## Appendix: Response of a two-pulse photon echo to changed conditions

### Model and question

Eu³⁺ dopants in an optically thin Y₂O₃ layer are modelled as independent two-level ions with angular frequencies $\omega_0+\delta+\xi(t)$. The static offset $\delta$ is Gaussian, with zero mean and variance $\sigma^2$. Independently, $\xi$ is a stationary, zero-mean Gaussian (Kubo) modulation with $\langle\xi(t)\xi(0)\rangle=\Delta^2e^{-|t|/\tau_c}$. All other relaxation damps the coherence at the rate $1/T_2$. Instantaneous $\pi/2$ and $\pi$ pulses act on all ions at $t=-\tau$ and $t=0$.

Assume $\sigma$ = 1 ns⁻¹, $\Delta$ = 30 ms⁻¹, $\tau_c$ = 2 ms and $T_2$ = 1 ms, with delay $\tau$ = 0.1 ms. All results belong to this model. How does the time-integrated echo intensity respond when one parameter changes at fixed ion number?

### Decay law

The second pulse conjugates the coherence created by the first, so the rotating-frame phase is

$$\varphi=\delta\,(t-\tau)+B-A,\qquad A=\int_{-\tau}^0\xi\,dt',\quad B=\int_0^t\xi\,dt'.$$

The integral of $\xi$ over a duration $t$ has variance $2g(t)$, where

$$g(t)=\int_0^t(t-s)\Delta^2e^{-s/\tau_c}ds=\Delta^2\tau_c^2\left(e^{-t/\tau_c}+t/\tau_c-1\right).$$

The Gaussian average $\langle e^{-i\varphi}\rangle=e^{-\langle\varphi^2\rangle/2}$ and the identity $(B-A)^2=2(A^2+B^2)-(A+B)^2$ give the normalised polarisation amplitude

$$P(t)=e^{-\sigma^2(t-\tau)^2/2}\,e^{-(t+\tau)/T_2}\,e^{-2g(\tau)-2g(t)+g(t+\tau)}.$$

The static offsets rephase at $t=\tau$. There the last factor is $e^{-\Phi}$, with $x=\tau/\tau_c$ and

$$\Phi=4g(\tau)-g(2\tau)=\Delta^2\tau_c^2\left(2x-3+4e^{-x}-e^{-2x}\right).\tag{1}$$

For $\sigma\gg1/\tau,\ 1/T_2,\ \Delta,\ \Delta^2\tau$, the other factors can be taken at the centre of the Gaussian:

$$I=\int_0^\infty P^2dt=\frac{\sqrt\pi}{\sigma}\exp\left(-\frac{4\tau}{T_2}-2\Phi\right).\tag{2}$$

Without modulation, $I\propto e^{-4\tau/T_2}$. The bracket in (1) is $\frac{2}{3}x^3-\frac{1}{2}x^4+\dots$ for small $x$ and grows as $2x$ for large $x$, giving the slow and fast limits

$$\Phi_s=\frac{2\Delta^2\tau^3}{3\tau_c}\quad(x\ll1),\qquad\Phi_f=2\Delta^2\tau_c\tau\quad(x\gg1).$$

The starting point is slow: $x$ = 0.0500, $\Phi_s$ = 0.300 and $\Phi$ = 0.289, while $4\tau/T_2$ = 0.400.

### Predictions

1. **Double $\sigma$.** The offsets still cancel at $t=\tau$, but the echo lasts half as long, so $I$ halves.
2. **Halve $T_2$.** The irreversible loss exponent doubles, so $I$ falls.
3. **Double $\Delta$.** The uncancelled phase doubles and its variance quadruples, so $I$ falls.
4. **Halve $\tau_c$.** Frequencies drift more between the two intervals; $\Phi_s$ doubles and $I$ falls.
5. **Double $\tau$.** The $T_2$ exponent doubles and $\Phi_s$ grows eightfold, so $I$ falls.
6. **Shorten $\tau_c$ to $\tau_c'$ = 500 ns.** Fluctuations now average out within each interval. The echo grows if the new $\Phi_f$, here 0.0900, is below the original $\Phi_s$, that is, if $\tau_c'<\tau^2/(3\tau_c)$ = 0.00167 ms.

### Calculation

The table compares the predicted ratios of new to original intensity with those from (1) and (2).

| Change | Predicted ratio | Value | From (1), (2) |
|---|---|---|---|
| $\sigma\to2\sigma$ | $1/2$ | 0.500 | 0.500 |
| $T_2\to T_2/2$ | $e^{-4\tau/T_2}$ | 0.670 | 0.670 |
| $\Delta\to2\Delta$ | $e^{-6\Phi_s}$ | 0.165 | 0.177 |
| $\tau_c\to\tau_c/2$ | $e^{-2\Phi_s}$ | 0.549 | 0.585 |
| $\tau\to2\tau$ | $e^{-4\tau/T_2-2(8-1)\Phi_s}$ | 0.0101 | 0.0139 |
| $\tau_c\to\tau_c'$ | $e^{2(\Phi_s-\Phi_f)}$ | 1.52 | 1.49 |

Every predicted sign holds. For changes 3–5 the cubic law overstates the loss, in line with the negative quartic term it omits. The response to faster modulation is non-monotonic: by (1) and (2) the ratio drops to 0.00420 at $\tau_c=\tau$ and returns to unity at $\tau_c$ = 0.00165 ms.

The echo almost vanishes when the correlation time is comparable to the delay and recovers on either side, where the fast and slow limits approach the full result. The curves show the intensity for a new correlation time $\tau_c'$, calculated with $\Phi$, $\Phi_f$ or $\Phi_s$ at fixed $\Delta$ = 30 ms⁻¹ and $\tau$ = 0.1 ms, and divided by the full result at $\tau_c$ = 2 ms. The starting point lies on the slow side of the dip, so shortening the correlation time first weakens the echo and strengthens it beyond its original value only below 0.00165 ms.

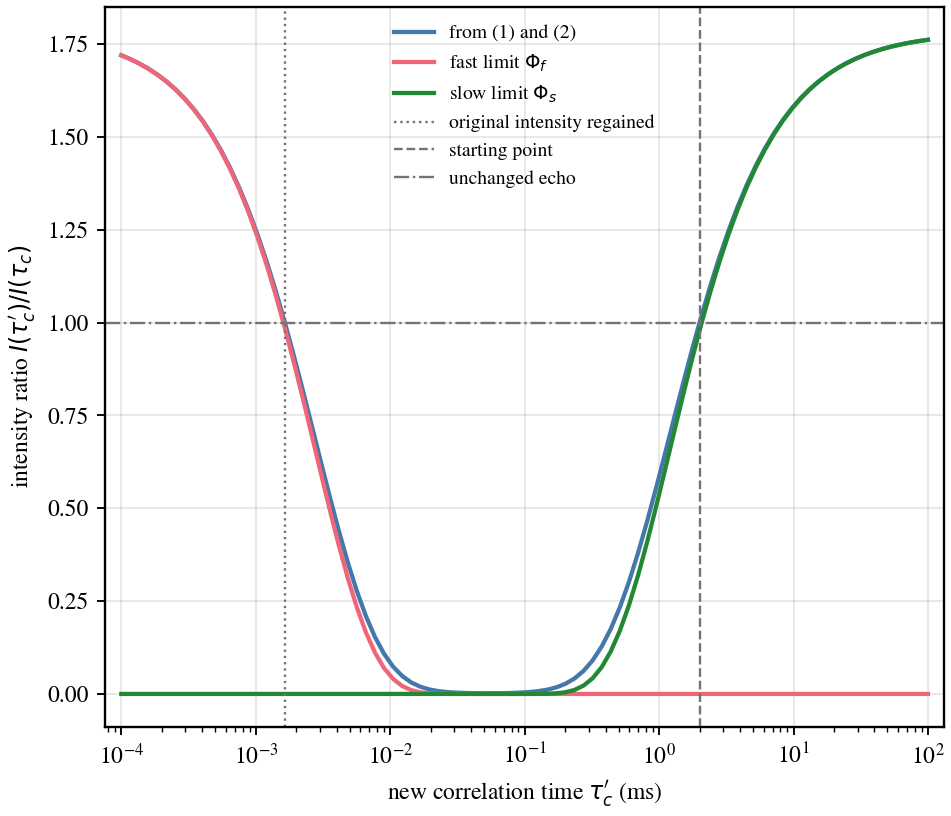

